# Cut-off of the nesting logarithm by smearing

**Problem.** A half-filled chain has a perfectly nested band of half-width $W$, and its states are occupied with a smearing function of width $\sigma$. Derive the static response $\chi(2k_F)$ and evaluate it for Fermi–Dirac and Gaussian smearing. Find the width above which the Peierls distortion vanishes. Illustrate the result with a model of an In chain on Si(111).

## Premises and conventions

**P1. Band.** The chain has $N$ sites of spacing $a$, with one orbital and one electron per site. The electrons are independent and spin-degenerate. $N$ is even and tends to infinity, so sums over $k$ become integrals. Energies are measured from the band centre, and the nesting is perfect:

$$\varepsilon_{k+Q}=-\varepsilon_k,\qquad Q=2k_F=\pi/a .$$

The density of states $g(\varepsilon)$ is counted per site and summed over both spins; nesting makes it even. Except in Step 6 it has the constant value $D$ for $|\varepsilon|<W$ and vanishes outside. The band $\varepsilon_k=(2W/\pi)(|k|a-\pi/2)$, $|k|\le\pi/a$, has these properties. Its two states per site fill an interval $2W$, so $D=1/W$.

**P2. Distortion.** A static, classical displacement $(-1)^j u$ of site $j$ costs the elastic energy $\kappa u^2/2$ per site. It shifts the energy of that site by $(-1)^j\Delta$, where $\Delta=bu$. The stiffness $\kappa>0$ and the coupling $b\ne0$ do not depend on $\sigma$.

**P3. Smearing.** The smearing function $d(t)$ is even, continuous, non-negative and non-increasing in $|t|$. It has unit integral and a finite mean of $|t|$. Averages over it are written $\langle A\rangle=\int_{-\infty}^{\infty}d(t)A(t)\,\mathrm dt$. At chemical potential $\mu$, a state of energy $\varepsilon$ has the occupation

$$f(\varepsilon)=\int_{(\varepsilon-\mu)/\sigma}^{\infty}d(t)\,\mathrm dt .$$

**P4. Free energy.** Each state contributes $\omega(\varepsilon)=-\int_\varepsilon^\infty f(\varepsilon')\,\mathrm d\varepsilon'$ to the grand potential, so that $\omega'=f$. The equilibrium displacement minimises the sum $F$ of the elastic energy and the electronic free energy per site. For Fermi–Dirac smearing, $\sigma=k_BT$ and $\omega=-k_BT\ln[1+e^{-(\varepsilon-\mu)/k_BT}]$, which is the thermodynamic expression. Because $u$ is a single static coordinate, a transition temperature $T_c$ below means the mean-field one.

## Step 1. Spectrum of the distorted chain

Since $(-1)^j=e^{iQja}$ and $2Q$ is a reciprocal lattice vector, the perturbation couples the state $k$ to $k+Q$, and $k+Q$ back to $k$. The Hamiltonian splits into $N/2$ blocks. By P1 each block has the form

$$H_k=\begin{pmatrix}\varepsilon&\Delta\\ \Delta&-\varepsilon\end{pmatrix},\qquad \varepsilon\ge0 ,$$

with eigenvalues $\pm E$, where $E=\sqrt{\varepsilon^2+\Delta^2}$. Each block contains one unperturbed state of positive energy, so the sum over blocks and spins, per site, is $\int_0^W g(\varepsilon)\,\mathrm d\varepsilon$.

Set $\mu=0$. As $d$ is even and normalised,

$$f(E)+f(-E)=1,\qquad f(-E)-f(E)=S(E/\sigma),\qquad S(x)\equiv2\int_0^x d(t)\,\mathrm dt . \tag{1}$$

The first relation puts one electron of each spin into every block, which makes $N$ electrons in all. Thus $\mu=0$ maintains half filling for every $\Delta$ and $\sigma$, and the electronic free energy equals the grand potential. The function $S$ is odd and rises from $0$ to $1$ as $x$ goes from $0$ to $\infty$.

## Step 2. Free energy and response

By P2 and P4,

$$F(u)=\tfrac12\kappa u^2+\int_0^W g(\varepsilon)\,[\omega(E)+\omega(-E)]\,\mathrm d\varepsilon .$$

Differentiate, using $\omega'=f$, $\partial E/\partial u=b^2u/E$ and Eq. (1):

$$\frac{\mathrm dF}{\mathrm du}=u\,[\kappa-b^2\Phi(\Delta,\sigma)],\qquad \Phi(\Delta,\sigma)=\int_0^W g(\varepsilon)\,\frac{S(E/\sigma)}{E}\,\mathrm d\varepsilon . \tag{2}$$

Define $\chi\equiv\chi(2k_F)$ as a positive quantity, such that the electronic free energy changes by $-\chi\Delta^2/2$ per site at second order in $\Delta$. Equation (2) then gives $\chi=\Phi(0,\sigma)$, and the curvature of $F$ at $u=0$ is an effective stiffness:

$$\chi=\int_0^W g(\varepsilon)\,\frac{S(\varepsilon/\sigma)}{\varepsilon}\,\mathrm d\varepsilon,\qquad \kappa_{\rm eff}=\kappa-b^2\chi . \tag{3}$$

This normalisation agrees with the spin-summed Lindhard sum over the whole zone. Inserting the nesting condition into that sum gives

$$\frac2N\sum_k\frac{f(\varepsilon_k)-f(\varepsilon_{k+Q})}{\varepsilon_{k+Q}-\varepsilon_k}=\int_{-W}^{W}g(\varepsilon)\,\frac{S(\varepsilon/\sigma)}{2\varepsilon}\,\mathrm d\varepsilon ,$$

which equals Eq. (3) because the integrand is even.

With sharp occupations, $S=1$ for $\varepsilon>0$, and Eq. (3) diverges logarithmically at its lower limit. With smearing, $S(x)\le2d(0)x$ for $x\ge0$, so the integrand is bounded and $\chi$ is finite.

## Step 3. Extraction of the logarithm

Put $g=D$, $x=\varepsilon/\sigma$ and $X=W/\sigma$. Integrate by parts, with $S'=2d$:

$$\frac{\chi}{D}=\int_0^X\frac{S(x)}{x}\,\mathrm dx=S(X)\ln X-2\int_0^X d(t)\ln t\,\mathrm dt . \tag{4}$$

The boundary term at the origin vanishes because $x\ln x\to0$. The two terms on the right are completed to integrals over the whole line by

$$S(X)=1-2\int_X^\infty d(t)\,\mathrm dt,\qquad 2\int_0^X d(t)\ln t\,\mathrm dt=\langle\ln|t|\rangle-2\int_X^\infty d(t)\ln t\,\mathrm dt .$$

The average $\langle\ln|t|\rangle$ exists, since $d$ is bounded and $\langle|t|\rangle$ is finite. Substitution in Eq. (4) gives

$$\frac{\chi}{D}=\ln X-\langle\ln|t|\rangle+R(X), \tag{5}$$

$$R(X)=2\int_X^\infty d(t)\ln\frac tX\,\mathrm dt=\int_X^\infty\frac{1-S(x)}{x}\,\mathrm dx .$$

The second form of $R$ follows by writing $\ln(t/X)=\int_X^t\mathrm dx/x$ and exchanging the order of integration, which is allowed because the integrand is non-negative. From $0\le\ln(t/X)\le t/X$ it follows that $0\le R\le\langle|t|\rangle/X$. The remainder therefore vanishes as $W/\sigma\to\infty$, and in that limit

$$\boxed{\chi(2k_F)=D\left[\ln\frac W\sigma-\int_{-\infty}^{\infty}d(t)\ln|t|\,\mathrm dt\right]=D\ln\frac{CW}{\sigma}},\qquad C=e^{-\langle\ln|t|\rangle}. \tag{6}$$

The logarithm is cut off at the energy $\sigma/C$, which is the geometric mean of $|\varepsilon|=\sigma|t|$ over the smearing function. The prefactor $D$ is the same for all functions allowed by P3; the shape of $d$ enters through $C$.

## Step 4. The constant for the two smearing functions

Define $M(s)=\langle|t|^s\rangle$. Both functions below decay at least exponentially, so $M$ is analytic for $\operatorname{Re}s>-1$ and $\langle\ln|t|\rangle=M'(0)$. Euler's constant is written $\gamma$.

**Fermi–Dirac smearing.** Here

$$d(t)=\frac{1}{4\cosh^2(t/2)},\qquad S(x)=\tanh\frac x2,\qquad \sigma=k_BT .$$

For $t>0$, $d(t)=\sum_{n\ge1}(-1)^{n-1}n\,e^{-nt}$. For $\operatorname{Re}s>1$ the series of integrals converges absolutely, and integration term by term gives

$$M(s)=2\,\Gamma(s+1)\sum_{n\ge1}\frac{(-1)^{n-1}}{n^s}=2\,\Gamma(s+1)\,\eta(s),\qquad \eta(s)=(1-2^{1-s})\,\zeta(s).$$

The function $\eta$ is entire, so the relation between $M$ and $\eta$ extends to $s=0$ by analytic continuation. The known values $\zeta(0)=-\tfrac12$ and $\zeta'(0)=-\tfrac12\ln2\pi$ give

$$\eta(0)=\tfrac12,\qquad \eta'(0)=2\ln2\;\zeta(0)-\zeta'(0)=\tfrac12\ln\frac\pi2 .$$

With $\Gamma'(1)=-\gamma$, the product rule yields $M'(0)=\ln(\pi/2)-\gamma$. Hence

$$\chi_{\rm FD}=D\ln\frac{C_{\rm FD}W}{k_BT},\qquad C_{\rm FD}=\frac{2e^\gamma}{\pi}, \tag{7}$$

and numerically $C_{\rm FD}$ = 1.134.

**Gaussian smearing.** The width is defined by the convention

$$d(t)=\frac{e^{-t^2}}{\sqrt\pi},\qquad S(x)=\operatorname{erf}x ,$$

in which the standard deviation in energy is $\sigma/\sqrt2$. The substitution $v=t^2$ gives $M(s)=\Gamma\!\left(\tfrac{s+1}{2}\right)/\sqrt\pi$. In terms of the digamma function $\psi$,

$$M'(0)=\tfrac12\psi(\tfrac12)=-\tfrac12\gamma-\ln2 .$$

Hence

$$\chi_{\rm G}=D\ln\frac{C_{\rm G}W}{\sigma},\qquad C_{\rm G}=2e^{\gamma/2}, \tag{8}$$

and numerically $C_{\rm G}$ = 2.669.

**Remainders.** For Fermi–Dirac smearing, $1-S=2/(e^x+1)<2e^{-x}$. For the Gaussian, inserting the factor $t/x\ge1$ under the integral that defines $\operatorname{erfc}x$ gives $1-S<e^{-x^2}/(\sqrt\pi\,x)$. In the second form of $R$, use $1/x\le1/X$ in the first case and $1/x^2\le x/X^3$ in the second:

$$R_{\rm FD}<\frac{2e^{-X}}{X},\qquad R_{\rm G}<\frac{e^{-X^2}}{2\sqrt\pi\,X^3}. \tag{9}$$

These bound the amounts by which Eqs. (7) and (8) fall short of $\chi/D$.

## Step 5. The critical width

Introduce the dimensionless coupling $\lambda=b^2D/\kappa$, so that $\kappa_{\rm eff}/\kappa=1-\lambda\chi/D$. By Eq. (4), $\chi/D$ increases strictly with $X$ from zero, and by Eq. (5) it is unbounded. There is therefore one width $\sigma_c$ at which $\chi/D=1/\lambda$.

For $\sigma<\sigma_c$, $\kappa_{\rm eff}$ is negative and $u=0$ is a local maximum of $F$. Since $\Phi\le DW/|\Delta|$, Eq. (2) shows that $F$ rises at large $|u|$. Its minimum lies at a non-zero displacement, which satisfies the gap equation

$$\Phi(\Delta,\sigma)=D/\lambda . \tag{10}$$

For $\sigma>\sigma_c$, the point $u=0$ is a local minimum, and it remains to exclude a second minimum at finite $u$. The ratio $S(x)/x$ is twice the mean of $d$ over $[0,x]$, so by P3 it does not increase with $x$. As $E\ge\varepsilon$, this gives $\Phi(\Delta,\sigma)\le\chi<\kappa/b^2$. The bracket in Eq. (2) is then positive for every $u$, and $u=0$ is the single minimum. The distortion, and the density wave that it induces, vanish above $\sigma_c$.

Setting Eq. (5) equal to $1/\lambda$ gives

$$\sigma_c=CW\,e^{-1/\lambda}\,e^{R(W/\sigma_c)} .$$

In the weak-coupling limit $\lambda\to0$, $W/\sigma_c$ tends to infinity and $R$ to zero. For the two smearing functions,

$$k_BT_c=\frac{2e^\gamma}{\pi}\,We^{-1/\lambda},\qquad \sigma_c^{\rm G}=2e^{\gamma/2}\,We^{-1/\lambda}. \tag{11}$$

The band width and the coupling cancel in the ratio:

$$\boxed{\sigma_c^{\rm G}=\pi e^{-\gamma/2}\,k_BT_c} \tag{12}$$

Under P1–P4 and at weak coupling, Gaussian smearing thus removes the instability for widths above 2.35 $k_BT_c$.

The threshold can also be expressed through the gap $2\Delta_0$ of the unsmeared chain. For $\sigma\to0$, $S\to1$ and $\Phi=D\operatorname{arsinh}(W/|\Delta|)$, so Eq. (10) gives

$$\Delta_0=\frac{W}{\sinh(1/\lambda)} . \tag{13}$$

At weak coupling this becomes $2We^{-1/\lambda}$, and $\sigma_c=C\Delta_0/2$. Therefore $k_BT_c$ = 0.567 $\Delta_0$ and $\sigma_c^{\rm G}$ = 1.33 $\Delta_0$.

## Step 6. A density of states that is not constant

Keep perfect nesting, but let $g$ vary, with $g(0)=D>0$ and with $|g/D-1|/\varepsilon$ integrable on $(0,W)$. Split Eq. (3) as

$$\frac\chi D=\int_0^W\frac{S(\varepsilon/\sigma)}{\varepsilon}\,\mathrm d\varepsilon+\int_0^W\left[\frac{g(\varepsilon)}{D}-1\right]\frac{S(\varepsilon/\sigma)}{\varepsilon}\,\mathrm d\varepsilon .$$

The first integral is that of Step 3. In the second, $0\le S\le1$ and $S\to1$ as $\sigma\to0$, so dominated convergence allows $S$ to be replaced by $1$ in that limit. Equation (6) then holds with $W$ replaced by

$$W^*=W\exp\int_0^W\left[\frac{g(\varepsilon)}{D}-1\right]\frac{\mathrm d\varepsilon}{\varepsilon}.$$

For the band $\varepsilon_k=-W\cos ka$, $D=2/(\pi W)$ and $g/D=(1-\varepsilon^2/W^2)^{-1/2}$. With $\varepsilon=W\sin\theta$ the exponent is $\int_0^{\pi/2}\tan(\theta/2)\,\mathrm d\theta=\ln2$, so $W^*=2W$. Since $W^*$ does not depend on the smearing function, it cancels from the ratio of thresholds, and Eq. (12) is unchanged.

## Step 7. Numerical illustration: a model In chain on Si(111)

Represent the chain by one half-filled band of constant density of states, with the assumed parameters $W$ = 0.5 eV, $b$ = 1 eV/Å and $\kappa$ = 8 eV/Å². The results below belong to this model and are not properties of the real surface. The full band width, 1 eV, is smaller than the fundamental gap of Si, 1.12 eV (compiled value, Wing 2021). The band is assumed to lie inside that gap and to exchange no electrons with the substrate, so that it stays half filled.

The parameters give $D$ = 2 states per eV and site, and $\lambda$ = 0.250. By Eq. (13), the unsmeared chain has $\Delta_0$ = 18.3 meV and a displacement $\Delta_0/b$ = 0.0183 Å. Equation (11) gives the thresholds:

- Fermi–Dirac: $k_BT_c$ = 10.4 meV, or $T_c$ = 120 K.
- Gaussian: $\sigma_c^{\rm G}$ = 24.4 meV.

At these widths the larger of the two bounds in Eq. (9) is 5.1 × 10⁻²³.

The table compares numerical quadrature of the integral in Eq. (4) with the logarithms of Eqs. (7) and (8). The effective stiffness is calculated from the quadrature.

| Smearing | $\sigma$ (meV) | $\chi/D$, quadrature | $\ln(CW/\sigma)$ | $\kappa_{\rm eff}/\kappa$ |
|---|---|---|---|---|
| Fermi–Dirac | 5 | 4.7308 | 4.7308 | -0.183 |
| Fermi–Dirac | 20 | 3.3445 | 3.3445 | 0.164 |
| Fermi–Dirac | 50 | 2.4282 | 2.4282 | 0.393 |
| Fermi–Dirac | 100 | 1.7374 | 1.7351 | 0.566 |
| Gaussian | 5 | 5.5869 | 5.5869 | -0.397 |
| Gaussian | 20 | 4.2006 | 4.2006 | -0.050 |
| Gaussian | 50 | 3.2843 | 3.2843 | 0.179 |
| Gaussian | 100 | 2.5912 | 2.5912 | 0.352 |

For Fermi–Dirac smearing at 100 meV, the quadrature exceeds the logarithm by 0.0023, within the bound 0.0027 of Eq. (9).

Two parallel straight lines appear at small widths when $\chi/D$ from Eq. (4) is plotted against $\sigma$ on a logarithmic axis for $W$ = 0.5 eV, with the Gaussian line higher by $\ln(C_{\rm G}/C_{\rm FD})$ = 0.856. The quadrature rises visibly above the logarithms of Eqs. (7) and (8) only as $\sigma$ approaches $W$, and it does so earlier for Fermi–Dirac smearing. The chain distorts where a curve lies above $1/\lambda$ = 4.0, that is, below $k_BT_c$ = 10.4 meV for Fermi–Dirac smearing and below $\sigma_c^{\rm G}$ = 24.4 meV for Gaussian smearing.

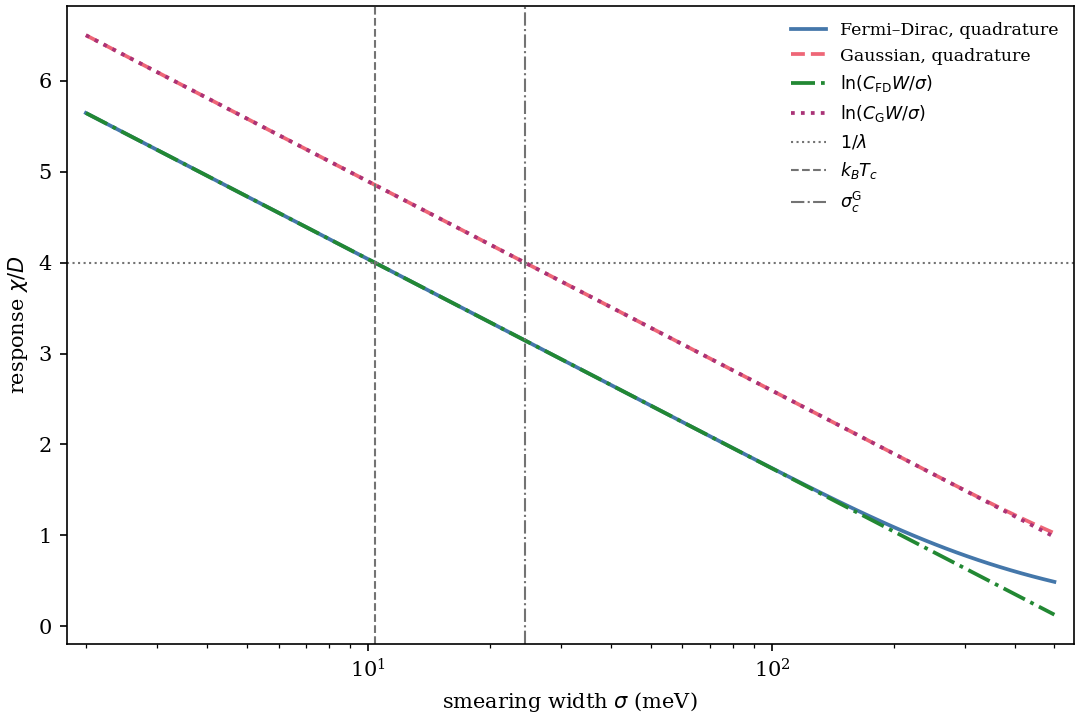

At 5 meV the chain distorts with either function. At 20 meV the two disagree: Fermi–Dirac smearing leaves the chain undistorted, while Gaussian smearing gives a distortion. Solving Eq. (10) for the latter gives $\Delta$ = 13.4 meV, which is 0.73 of the unsmeared value.

At 50 meV and above, both functions leave the chain undistorted. By Eqs. (7) and (8), a Gaussian width of 50 meV produces the same logarithm as the electronic temperature $T=\sigma e^{\gamma/2}/(\pi k_B)$ = 246 K. This lies above $T_c$, so a relaxation at that width returns a uniform metallic chain, although the ground state of the model is distorted and has a gap of 36.6 meV.